# The memoryless premise behind the Page–Pantell bound

## Statement and conventions

A nonlinear resistor has the law $i=f(v)$ with $G(v)=f'(v)\ge 0$. A signal at $f_s$ and a local oscillator (LO) at $f_{LO}$ drive it. The two frequencies are incommensurate, and all waveforms are smooth.

- Phases: $x=2\pi f_s t$ and $y=2\pi f_{LO}t$.
- Voltage: $v=\sum_{m,n}V_{mn}e^{j(mx+ny)}$. The current has coefficients $I_{mn}$.
- $P_{mn}=2\,\mathrm{Re}(V_{mn}I_{mn}^*)$ is the mean power absorbed by the device at $|mf_s+nf_{LO}|$, for $(m,n)\neq(0,0)$. Delivered power is negative.
- Sums over powers count each pair $(m,n),(-m,-n)$ once.
- $\langle\cdot\rangle$ is the average over both phases, which equals the time average for incommensurate frequencies.
- A subscript $x$ or $\theta$ on a waveform is a derivative; a dot is $d/dt$.

The inequality is
$$\sum m^2P_{mn}\ge 0 .$$

Let the signal enter at $(1,0)$ and the output leave at a frequency with $|m|=1$. Let every other frequency with $m\ne0$ see a passive termination, so that its $P_{mn}\le0$. Then
$$P_{\rm out}\le P_{\rm signal}.$$
LO power and bias power have $m=0$. Their weight is zero, so raising them does not lift this ceiling.

## Where the premise enters

Differentiation with respect to $x$ multiplies each coefficient by $jm$. Parseval's theorem gives
$$\sum m^2P_{mn}=\langle i_x v_x\rangle .$$
This step holds for any current and voltage with these spectra. The device law comes next:
$$i=f(v)\quad\Rightarrow\quad i_x=G(v)\,v_x .$$
Hence
$$\sum m^2P_{mn}=\langle G(v)\,v_x^2\rangle\ge0 .$$

Two premises do the work.

1. **Monotonic law:** $G\ge0$ fixes the sign.
2. **No memory:** the current depends on the present voltage alone. This permits $i_x=Gv_x$.

The second premise is now dropped. The first is kept.

## Keep the stored charge

Place a voltage-dependent charge $q(v)$ in parallel with the resistor:
$$i=f(v)+\dot q,\qquad C(v)=\frac{dq}{dv}.$$
The charge still follows the voltage instantly. The total current does not, because it contains $\dot v$.

The derivatives $\partial_x$ and $d/dt$ commute, and $q_x=Cv_x$. Therefore
$$\partial_x\dot q=\frac{d}{dt}(Cv_x)=\dot C\,v_x+C\,\dot v_x .$$
Multiply by $v_x$ and average:
$$\langle v_x\,\partial_x\dot q\rangle
=\langle\dot C v_x^2\rangle+\tfrac12\Big\langle C\frac{d}{dt}v_x^2\Big\rangle .$$
The average of a total time derivative of a bounded waveform is zero. The last term is therefore $-\tfrac12\langle\dot Cv_x^2\rangle$, and
$$\boxed{\;\sum m^2P_{mn}=\Big\langle\big(G+\tfrac12\dot C\big)v_x^2\Big\rangle\;}$$

The correction to the memoryless sum is
$$K=\tfrac12\langle\dot C\,v_x^2\rangle .$$

Consequences:

- A constant capacitance gives $\dot C=0$ and $K=0$. The ceiling survives it.
- A varying capacitance adds a term of either sign.
- The condition $G+\tfrac12\dot C\ge0$ at all phases is sufficient for the old inequality.
- For a signal small enough to linearise about the LO waveform, $G$ and $\dot C$ are set by the LO, while $v_x$ is proportional to the signal. $K$ and the signal power then scale alike. Weakening the signal does not remove the correction, and the LO can enter the ceiling through $\dot C$.

## The tripler form

Now use one input frequency $f$, with $\omega=2\pi f$ and $\theta=\omega t$. The same derivation, with $\theta$ in place of $x$, gives
$$\sum_{n\ge1}n^2P_n=D+K,$$
$$D=\langle Gv_\theta^2\rangle,\qquad K=\frac{\omega}{2}\langle C'(v)\,v_\theta^3\rangle .$$

Define the tripler efficiency as
$$\eta=-\frac{P_3}{P_1},\qquad P_1>0 .$$
With passive terminations at all harmonics $n\ge2$, each of those $P_n$ is at most zero. Since $D\ge0$,
$$9\eta\le1-\frac{K}{P_1}.$$
Without the varying charge, $K=0$ and $\eta\le1/9$, or 11.1 %. A negative $K$ raises this ceiling.

## How the charge moves power

Take an embedding circuit that permits voltage at $f$ and $3f$ and shorts the other harmonics. Split each power into conduction and charge parts.

The charge is lossless over a period:
$$\langle v\dot q\rangle=\Big\langle\frac{d}{dt}\int^v uC(u)\,du\Big\rangle=0 .$$
Let the charge absorb power $\kappa$ at $f$. It must then return $\kappa$ at $3f$. Its contribution to the weighted sum is
$$K=\kappa-9\kappa=-8\kappa .$$

Let conduction absorb $P_r$ at $f$ and return $p_r$ at $3f$. Then
$$\eta=\frac{p_r+\kappa}{P_r+\kappa},\qquad \eta_0=\frac{p_r}{P_r}.$$
Here $\eta_0$ is the memoryless efficiency for the same voltage waveform. Subtraction gives
$$\eta-\eta_0=(1-\eta_0)\frac{\kappa}{P_r+\kappa}.$$
The first correction in $\kappa/P_r$ is
$$\boxed{\;\Delta\eta_1=(1-\eta_0)\frac{\kappa}{P_r}\;}$$

For $\kappa>0$ this first-order term exceeds the full change by the factor $1+\kappa/P_r$.

The conduction balance is $P_r-9p_r=D$. With the charge included, $\eta=1/9$ occurs at
$$D=8\kappa .$$
Beyond that point the memoryless ceiling is broken, although $G$ remains non-negative.

## A diode-pair model at the stated frequency

The model is an antiparallel pair of identical diodes, with series resistance set to zero. The input is at 100 GHz and the output at 300 GHz. Its conduction law is
$$f(v)=2I_s\sinh\frac{v}{V_n},\qquad V_n=\frac{n_dk_BT}{q_e}.$$
The temperature is 300 K. The assumed saturation current per diode is $I_s=$ 1 × 10⁻¹⁴ A, and the assumed ideality factor is $n_d=$ 1.2.

Each diode has the depletion capacitance $C_{j0}(1-v/\phi)^{-1/2}$ in its own forward direction. For the pair,
$$C(v)=C_{j0}\left[\left(1-\frac v\phi\right)^{-1/2}+\left(1+\frac v\phi\right)^{-1/2}\right].$$
The assumed values are $C_{j0}=$ 2 × 10⁻¹⁵ F and $\phi=$ 1.0 V. The formula requires $|v|<\phi$.

Prescribe the voltage
$$v=a\,u(\theta),\qquad u=\cos\theta-\beta\cos(3\theta+\delta),$$
with $\beta=$ 0.06 and $\delta=$ 20°. The largest amplitude used below satisfies $a(1+\beta)<\phi$, so the voltage stays inside the range of the capacitance law.

The current is odd in $v$ under a half-period shift, so it has no even harmonics. The shorts remove voltage at the fifth and higher odd harmonics. The load at $3f$ is defined by the ratio of the third-harmonic current to the third-harmonic voltage. Its conductance is
$$G_L=\frac{2(p_r+\kappa)}{(\beta a)^2},$$
which is positive whenever output power is delivered.

### Formulas for the powers

Conduction gives
$$P_r=2I_sa\langle\sinh(au/V_n)\cos\theta\rangle,$$
$$p_r=2I_sa\beta\langle\sinh(au/V_n)\cos(3\theta+\delta)\rangle .$$

From $K=-8\kappa$, the power moved by the charge is
$$\kappa=-\frac{\omega}{16}\langle C'(v)v_\theta^3\rangle .$$
For the depletion law,
$$C'(v)=\frac{C_{j0}}{2\phi}\left[\left(1-\frac v\phi\right)^{-3/2}-\left(1+\frac v\phi\right)^{-3/2}\right].$$

## Leading term in the voltage

Expand the derivative of the capacitance to first order in $v$:
$$C'(v)\simeq C_2v,\qquad C_2=\frac{3C_{j0}}{2\phi^2}.$$
This requires the average $\langle uu_\theta^3\rangle$. Its part linear in $\beta$ is
$$9\beta\langle\cos\theta\sin^2\theta\sin(3\theta+\delta)\rangle
+\beta\langle\sin^3\theta\cos(3\theta+\delta)\rangle .$$
Use
$$\cos\theta\sin^2\theta=\tfrac14(\cos\theta-\cos3\theta),$$
$$\sin^3\theta=\tfrac14(3\sin\theta-\sin3\theta).$$
The two averages are $-\tfrac18\sin\delta$ and $+\tfrac18\sin\delta$. The linear part is therefore $-\beta\sin\delta$.

The other powers of $\beta$ vanish:

- Order zero is $-\langle\cos\theta\sin^3\theta\rangle=0$.
- Orders two and four average to terms independent of $\delta$. Reversing $\theta$ and $\delta$ changes the sign of $uu_\theta^3$, so these terms are zero.
- Order three combines one first harmonic with three third harmonics. Their frequencies cannot sum to zero.

Thus
$$\langle uu_\theta^3\rangle=-\beta\sin\delta,$$
and the leading charge-transferred power is
$$\boxed{\;\kappa_1=\frac{3}{32}\,\frac{\omega C_{j0}a^4}{\phi^2}\,\beta\sin\delta\;}$$

This term grows as the fourth power of the voltage amplitude at fixed $\beta$ and $\delta$. It is proportional to frequency.

At $a=$ 0.8 V, $\kappa_1=$ 9.90 × 10⁻⁴ mW. The full depletion law gives $\kappa=$ 0.00157 mW. The full value is larger, so the table uses it.

## Size of the correction

All rows use the same $\beta$, $\delta$ and input frequency. They are results of the assumed model.

| $a$ (V) | $P_r$ (mW) | $\eta_0$ (%) | $\kappa/P_r$ (%) | $\Delta\eta_1$ (percentage points) | $\eta$ (%) |
|---:|---:|---:|---:|---:|---:|
| 0.7 | 0.00280 | 3.74 | 28.7 | 27.7 | 25.2 |
| 0.8 | 0.0639 | 3.85 | 2.46 | 2.37 | 6.16 |
| 0.9 | 1.44 | 3.94 | 0.212 | 0.204 | 4.14 |

Take the middle row as the operating point. The first correction is 2.37 percentage points. The complete model efficiency is 6.16 %, still below $1/9$. The input power is 0.0655 mW, the output power is 0.00404 mW, and the load conductance is 0.00351 S.

At the lowest amplitude the efficiency exceeds $1/9$. At the highest amplitude it stays below. The relative correction $\kappa/P_r$ falls from row to row as the drive rises: conduction power grows faster than the power transferred by the charge.

The raised ceiling can be evaluated at the operating point too:
$$\eta\le\frac19\left(1+\frac{8\kappa}{P_r+\kappa}\right).$$
Its value is 13.2 %, against 11.1 % without memory. The gap between this ceiling and the actual efficiency is $D/[9(P_r+\kappa)]$, which is the conduction term left in the balance.

## Local sign and average sign

At the operating point, choose the instant $\theta=\pi/3$, where the voltage is positive and falling. There
$$G=\text{ conduction slope},\qquad \tfrac12\dot C=\text{ charge contribution}.$$
The values are $G=$ 5.49 × 10⁻⁷ S and $\tfrac12\dot C=$ −4.30 × 10⁻⁴ S. Their sum is negative.

The efficiency nevertheless stays below $1/9$, because the weighted average over the period is positive. The local condition $G+\tfrac12\dot C\ge0$ is therefore sufficient, but not necessary.

## Phase decides the sign

Replace $\delta$ by $-\delta$ and reverse $\theta$. The conduction averages $P_r$ and $p_r$ are unchanged. The charge average contains $v_\theta^3$ and changes sign, so $\kappa\to-\kappa$:
$$\eta(-\delta)=\frac{p_r-\kappa}{P_r-\kappa}.$$
At the operating amplitude this gives 1.43 %, compared with 6.16 % at $+\delta$.

At $\delta=0$ the voltage is even in $\theta$. Then $C'(v)v_\theta^3$ is odd and $\kappa=0$. A varying capacitance is therefore not sufficient to break the ceiling: the third-harmonic phase must also let the charge absorb at $f$ and deliver at $3f$.

## Frequency at which the old ceiling is reached

Hold the voltage waveform fixed while changing $f$. This requires the embedding circuit to be retuned. $D$ stays fixed and $\kappa$ is proportional to $f$. The condition $D=8\kappa$ gives
$$f_\times=f\,\frac{D}{8\kappa(f)} .$$

| $a$ (V) | Input $f_\times$ (GHz) | Output $3f_\times$ (GHz) |
|---:|---:|---:|
| 0.7 | 28.9 | 86.6 |
| 0.8 | 332 | 995 |
| 0.9 | 3810 | 1.14 × 10⁴ |

Below $f_\times$, the waveform obeys $\eta<1/9$. Above it, $\eta>1/9$. For the lowest amplitude, the chosen input frequency lies above the crossing. For the other two, it lies below.

The efficiency curves cross the memoryless ceiling $1/9$ at higher input frequencies as the amplitude $a$ rises from 0.7 V through 0.8 V to 0.9 V. Each curve shows $\eta$ against $f$ for a fixed voltage waveform, with $\beta=$ 0.06 and $\delta=$ 20° throughout. The vertical line marks the chosen input frequency of 100 GHz, where only the curve for the lowest amplitude lies above the ceiling.

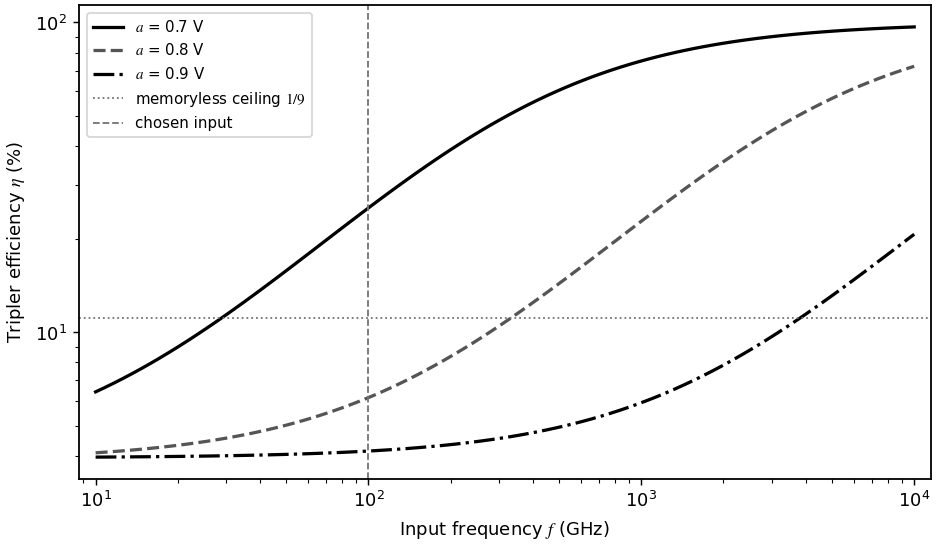

## What remains after the premise is dropped

The factor $1/9$ is a property of the memoryless law. The energy ceiling remains: for this pair, $vf(v)>0$ at $v\ne0$, so $P_r-p_r=\langle vf(v)\rangle>0$. With $P_r+\kappa>0$,
$$1-\eta=\frac{P_r-p_r}{P_r+\kappa}>0 .$$
Charge storage can lift $\eta$ above $1/9$, but cannot lift it to one while conduction dissipates power.

The sequence for checking a resistive tripler is:

1. Find $G(v)$ and $C(v)$ at the junction.
2. Determine the voltage waveform, including the harmonic phase.
3. Evaluate $D$ and $K=\tfrac12\langle\dot Cv_\theta^2\rangle$.
4. Use $9\eta\le1-K/P_1$ with passive harmonic terminations.

The sign of $K$ tells whether stored charge raises or lowers the ceiling. Its ratio to $P_1$ gives the size of the change.